\section*{Problem}

A circular plate of radius $a$ and uniform thickness $h$ is clamped along its edge. Its material is isotropic and linearly elastic, with Young's modulus $E$, Poisson ratio $\nu$ and density $\rho$.

\begin{enumerate}
\item[(a)] Derive the equation of motion for axisymmetric bending.
\item[(b)] Find the lowest axisymmetric natural frequency.
\item[(c)] Reduce the plate to one degree of freedom with the trial shape $(1-r^2/a^2)^2$. Give the effective mass, the effective stiffness and the frequency.
\item[(d)] Prove that this estimate lies above the frequency found in (b).
\item[(e)] Find the effective mass of the mode in (b), and compare both reduced models.
\item[(f)] Evaluate the results for a model oxide plate of radius 30 $\mu$m and thickness 1 $\mu$m.
\end{enumerate}

\section*{Premises and conventions}

The deflection $w(r,t)$ is small, and normals to the midplane stay straight and normal to it (Kirchhoff's hypothesis). Each layer is in plane stress. The plate has no in-plane prestress, no damping and no fluid load, and its rotary inertia is omitted. The clamp imposes $w=0$ and $\partial w/\partial r=0$ at $r=a$. The deflection is smooth at the centre.

The symbol $\omega$ denotes an angular frequency. ``Fundamental'' means the lowest axisymmetric mode. Effective mass and stiffness refer to the displacement of the centre. A prime denotes the derivative with respect to the argument or radial coordinate in use, and a dot the derivative with respect to time.

\section*{Solution}

\subsection*{(a) Energy and equation of motion}

At height $z$ above the midplane, Kirchhoff's hypothesis gives the strains $\varepsilon_r=-z\,w''$ and $\varepsilon_\theta=-z\,w'/r$. In plane stress the elastic energy per volume is
\begin{equation}
u=\frac{E}{2(1-\nu^2)}\left[(\varepsilon_r+\varepsilon_\theta)^2-2(1-\nu)\,\varepsilon_r\varepsilon_\theta\right].
\end{equation}
Integration over the thickness uses $\int_{-h/2}^{h/2}z^2\,dz=h^3/12$. With the bending stiffness and the radial Laplacian
\begin{equation}
D=\frac{Eh^3}{12(1-\nu^2)},\qquad Lw=\frac{1}{r}\left(r\,w'\right)'=w''+\frac{w'}{r},
\label{eq:D}
\end{equation}
the energy of the plate becomes
\begin{equation}
U=\pi D\int_0^a\left[(Lw)^2-2(1-\nu)\frac{w''w'}{r}\right]r\,dr .
\end{equation}
The second term integrates to the boundary values of $w'^2$:
\begin{equation}
\int_0^a w''w'\,dr=\frac{1}{2}\left[w'^2\right]_0^a=0 .
\end{equation}
The slope vanishes at the edge because of the clamp, and at the centre because $w$ is smooth and axisymmetric. The potential and kinetic energies are therefore
\begin{equation}
U=\pi D\int_0^a(Lw)^2\,r\,dr,\qquad T=\pi\rho h\int_0^a\dot w^2\,r\,dr .
\label{eq:energies}
\end{equation}

Two integrations by parts give, for smooth functions $f$ and $g$,
\begin{equation}
\int_0^a g\,(Lf)\,r\,dr=\left[r(gf'-g'f)\right]_0^a+\int_0^a(Lg)\,f\,r\,dr .
\label{eq:green}
\end{equation}
Take $g=Lw$ and $f=\delta w$, where the variation obeys the clamped conditions. The bracket then vanishes at both ends, so that
\begin{equation}
\delta U=2\pi D\int_0^a(L^2w)\,\delta w\,r\,dr .
\end{equation}
In Hamilton's principle, $\int(\delta T-\delta U)\,dt=0$, the variation vanishes at the two end times. Integrating the kinetic term by parts in time replaces $\dot w\,\delta\dot w$ by $-\ddot w\,\delta w$. Since $\delta w$ is arbitrary inside the plate,
\begin{equation}
D\,L^2w+\rho h\,\ddot w=0 .
\label{eq:motion}
\end{equation}

\subsection*{(b) The fundamental frequency}

Insert $w=W(r)\cos\omega t$ into (\ref{eq:motion}):
\begin{equation}
L^2W=\frac{\rho h\omega^2}{D}\,W .
\label{eq:eigen}
\end{equation}
Multiply by $Wr$, integrate, and apply (\ref{eq:green}) with the clamped conditions:
\begin{equation}
\int_0^a(LW)^2\,r\,dr=\frac{\rho h\omega^2}{D}\int_0^aW^2\,r\,dr .
\end{equation}
The left side could vanish only for $LW=0$. Then $rW'$ would be constant, smoothness at the centre would make that constant zero, and the clamp would give $W=0$. Hence $\omega^2>0$ for every mode, and a positive wavenumber $k$ can be defined by $k^4=\rho h\omega^2/D$.

Split the shape as $W=W_1+W_2$, with
\begin{equation}
W_1=\frac{k^2W-LW}{2k^2},\qquad W_2=\frac{k^2W+LW}{2k^2}.
\end{equation}
From $L^2W=k^4W$ it follows that $LW_1=-k^2W_1$ and $LW_2=k^2W_2$. These are the Bessel equation and the modified Bessel equation of order zero. Their solutions that are smooth at the centre are $J_0(kr)$ and $I_0(kr)$, so
\begin{equation}
W=A\,J_0(kr)+B\,I_0(kr).
\end{equation}
Let $\lambda=ka$. With $J_0'=-J_1$ and $I_0'=I_1$, the clamped conditions are
\begin{equation}
A\,J_0(\lambda)+B\,I_0(\lambda)=0,\qquad -A\,J_1(\lambda)+B\,I_1(\lambda)=0 .
\label{eq:clamp}
\end{equation}
A nonzero solution requires a vanishing determinant:
\begin{equation}
F(\lambda)=J_0(\lambda)I_1(\lambda)+I_0(\lambda)J_1(\lambda)=0 .
\label{eq:freq}
\end{equation}

The lowest root must now be located. Let $j_{0}=2.405$ and $j_{1}=3.832$ be the first positive zeros of $J_0$ and $J_1$. For $0<\lambda<j_0$ all four Bessel functions are positive, so $F>0$. At $j_0$ one has $F=I_0J_1>0$. There is thus no root up to and including $j_0$.

For $j_0<\lambda<j_1$ define $p=J_1/J_0$, $q=I_1/I_0$ and $g=p+q=F/(J_0I_0)$. In this interval $J_1>0$. Since $J_0'=-J_1$, the function $J_0$ continues to fall below zero, so $g$ has no pole inside the interval. The relations $J_1'=J_0-J_1/\lambda$ and $I_1'=I_0-I_1/\lambda$ give
\begin{equation}
g'=2+p^2-q^2-\frac{g}{\lambda}.
\label{eq:slope}
\end{equation}
At a zero of $g$ one has $p=-q$, hence $g'=2$. Every zero is therefore an upward crossing, and two successive zeros cannot both be upward crossings of a continuous function. As $\lambda$ approaches $j_0$ from above, $g$ tends to $-\infty$. At $j_1$ it equals $q>0$. Exactly one root lies between $j_0$ and $j_1$, and it is the lowest positive root of (\ref{eq:freq}). Its numerical value is
\begin{equation}
\lambda_1=3.1962,\qquad \lambda_1^2=10.22.
\end{equation}
The definition of $k$ then gives the fundamental frequency
\begin{equation}
\omega_1=\frac{\lambda_1^2}{a^2}\sqrt{\frac{D}{\rho h}}=\frac{10.22}{a^2}\sqrt{\frac{D}{\rho h}} .
\label{eq:exact}
\end{equation}

\subsection*{(c) One-term Rayleigh estimate}

Let $s=r/a$ and prescribe the motion
\begin{equation}
w=x(t)\,\phi(s),\qquad \phi=(1-s^2)^2 .
\end{equation}
Because $\phi(0)=1$, the coordinate $x$ is the displacement of the centre. The slope $\phi'=-4s(1-s^2)$ vanishes at $s=1$, as does $\phi$, so both clamped conditions hold.

Let $\Lambda f=f''+f'/s$, so that $L=\Lambda/a^2$. The energies (\ref{eq:energies}) take the form $T=\frac{1}{2}m_R\dot x^2$ and $U=\frac{1}{2}k_Rx^2$, with
\begin{equation}
m_R=2\pi\rho ha^2\int_0^1\phi^2\,s\,ds,\qquad
k_R=\frac{2\pi D}{a^2}\int_0^1(\Lambda\phi)^2\,s\,ds .
\end{equation}
For the mass integral, substitute $v=1-s^2$, for which $s\,ds=-\frac{1}{2}dv$:
\begin{equation}
\int_0^1(1-s^2)^4\,s\,ds=\frac{1}{2}\int_0^1v^4\,dv=\frac{1}{10}.
\end{equation}
With the plate mass $m=\pi a^2\rho h$ this yields
\begin{equation}
m_R=\frac{m}{5}.
\label{eq:mass}
\end{equation}
For the stiffness, expand $\phi=1-2s^2+s^4$. Since $\Lambda s^2=4$ and $\Lambda s^4=16s^2$, one finds $\Lambda\phi=-8+16s^2$. With $y=s^2$,
\begin{equation}
\int_0^1(\Lambda\phi)^2\,s\,ds=32\int_0^1(1-2y)^2\,dy=\frac{32}{3},
\label{eq:stiffint}
\end{equation}
and therefore
\begin{equation}
k_R=\frac{64\pi D}{3a^2}.
\label{eq:stiff}
\end{equation}
Conservation of $T+U$ gives $m_R\ddot x+k_Rx=0$. The frequency of the reduced model is
\begin{equation}
\omega_R=\sqrt{\frac{k_R}{m_R}}=\frac{1}{a^2}\sqrt{\frac{320}{3}}\sqrt{\frac{D}{\rho h}}=\frac{10.33}{a^2}\sqrt{\frac{D}{\rho h}} .
\label{eq:rayleigh}
\end{equation}

\subsection*{(d) The estimate is an upper bound}

On smooth clamped functions, identity (\ref{eq:green}) makes $\Lambda^2$ symmetric with respect to the product $\langle f,g\rangle=\int_0^1fg\,s\,ds$. The corresponding self-adjoint operator has a compact inverse. By the spectral theorem its modes $W_n$, with eigenvalues $\lambda_n^4$, can be chosen as a complete orthonormal set. Write $c_n=\langle W_n,\phi\rangle$. Symmetry gives $\langle W_n,\Lambda^2\phi\rangle=\lambda_n^4c_n$, and hence
\begin{equation}
\frac{\langle\Lambda\phi,\Lambda\phi\rangle}{\langle\phi,\phi\rangle}
=\frac{\langle\phi,\Lambda^2\phi\rangle}{\langle\phi,\phi\rangle}
=\frac{\sum_n\lambda_n^4c_n^2}{\sum_nc_n^2}\ge\lambda_1^4 .
\label{eq:bound}
\end{equation}
Equality would require $\phi$ to be an eigenfunction with eigenvalue $\lambda_1^4$. But $\Lambda^2\phi=\Lambda(-8+16s^2)=64$ is constant while $\phi$ is not, so the inequality is strict. The quotient on the left equals $320/3$, which proves $\omega_R>\omega_1$. The relative excess is
\begin{equation}
\frac{\omega_R}{\omega_1}-1=\frac{\sqrt{320/3}}{\lambda_1^2}-1=1.10\,\% .
\end{equation}

\subsection*{(e) Effective mass of the fundamental mode}

The value $m/5$ belongs to the trial shape. For the mode itself, set $A=1$ in (\ref{eq:clamp}) and obtain
\begin{equation}
W=J_0(\lambda_1s)-\beta I_0(\lambda_1s),\qquad \beta=\frac{J_0(\lambda_1)}{I_0(\lambda_1)} .
\end{equation}
The derivative rules used in (b) confirm the following integrals, in which the functions on the right have argument $\lambda_1$:
\begin{equation}
\int_0^1J_0^2(\lambda_1s)\,s\,ds=\frac{J_0^2+J_1^2}{2},\qquad
\int_0^1I_0^2(\lambda_1s)\,s\,ds=\frac{I_0^2-I_1^2}{2},
\end{equation}
\begin{equation}
\int_0^1J_0(\lambda_1s)I_0(\lambda_1s)\,s\,ds=\frac{J_1I_0+J_0I_1}{2\lambda_1}=0 .
\end{equation}
The last one vanishes by the frequency equation (\ref{eq:freq}). The same equation gives $J_1=-\beta I_1$, and $\beta I_0=J_0$ by definition. Adding the contributions,
\begin{equation}
\int_0^1W^2\,s\,ds=\frac{J_0^2+\beta^2I_1^2+J_0^2-\beta^2I_1^2}{2}=J_0^2(\lambda_1).
\end{equation}
The centre displacement of this shape is $W(0)=1-\beta$. Normalising it to one gives
\begin{equation}
\frac{m_1}{m}=\frac{2J_0^2(\lambda_1)}{(1-\beta)^2}=0.183 .
\label{eq:exactmass}
\end{equation}
The matching stiffness is $k_1=m_1\omega_1^2$. The ratios of the two reduced models are
\begin{equation}
\frac{m_R}{m_1}=1.094,\qquad \frac{k_R}{k_1}=1.118.
\end{equation}
The trial shape overestimates both quantities. Since the frequency depends on their quotient, the two excesses partly cancel in $\omega_R$.

Normalising the centre displacement to one, the step that leads to (\ref{eq:exactmass}), puts the mode and the trial shape on a common scale, and the figure shows both against $s=r/a$. Between the centre and the clamped edge the trial shape lies above the mode, which is why its effective mass is the larger one.

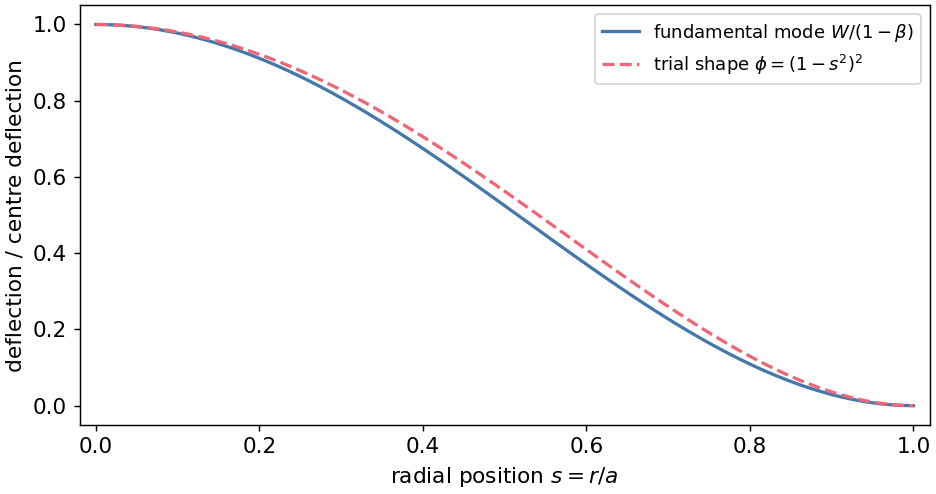

\subsection*{(f) Numerical illustration}

The model oxide plate has radius $a=30\ \mu$m and thickness $h=1\ \mu$m. Its assumed parameters are $E=70$ GPa, $\nu=0.17$ and $\rho=2200$ kg/m$^3$.

Definition (\ref{eq:D}) gives a bending stiffness $D$ of 6.01 × 10⁻⁹ J. The plate mass $m$ is 6.22 × 10⁻¹² kg. From (\ref{eq:exact}) the fundamental angular frequency is 1.88 × 10⁷ rad/s, or
\begin{equation}
f_1=\frac{\omega_1}{2\pi}=2.99\ \mathrm{MHz}.
\end{equation}

For the one-term model, (\ref{eq:mass}) gives an effective mass $m_R$ of 1.24 × 10⁻¹² kg, and (\ref{eq:stiff}) gives an effective stiffness $k_R$ of 447 N/m. Their quotient yields
\begin{equation}
f_R=\frac{1}{2\pi}\sqrt{\frac{k_R}{m_R}}=3.02\ \mathrm{MHz}.
\end{equation}
The estimate exceeds the fundamental frequency by 32.8 kHz, in accordance with the bound in (d). These values are those of the model plate, because they rest on the assumed $E$, $\nu$ and $\rho$.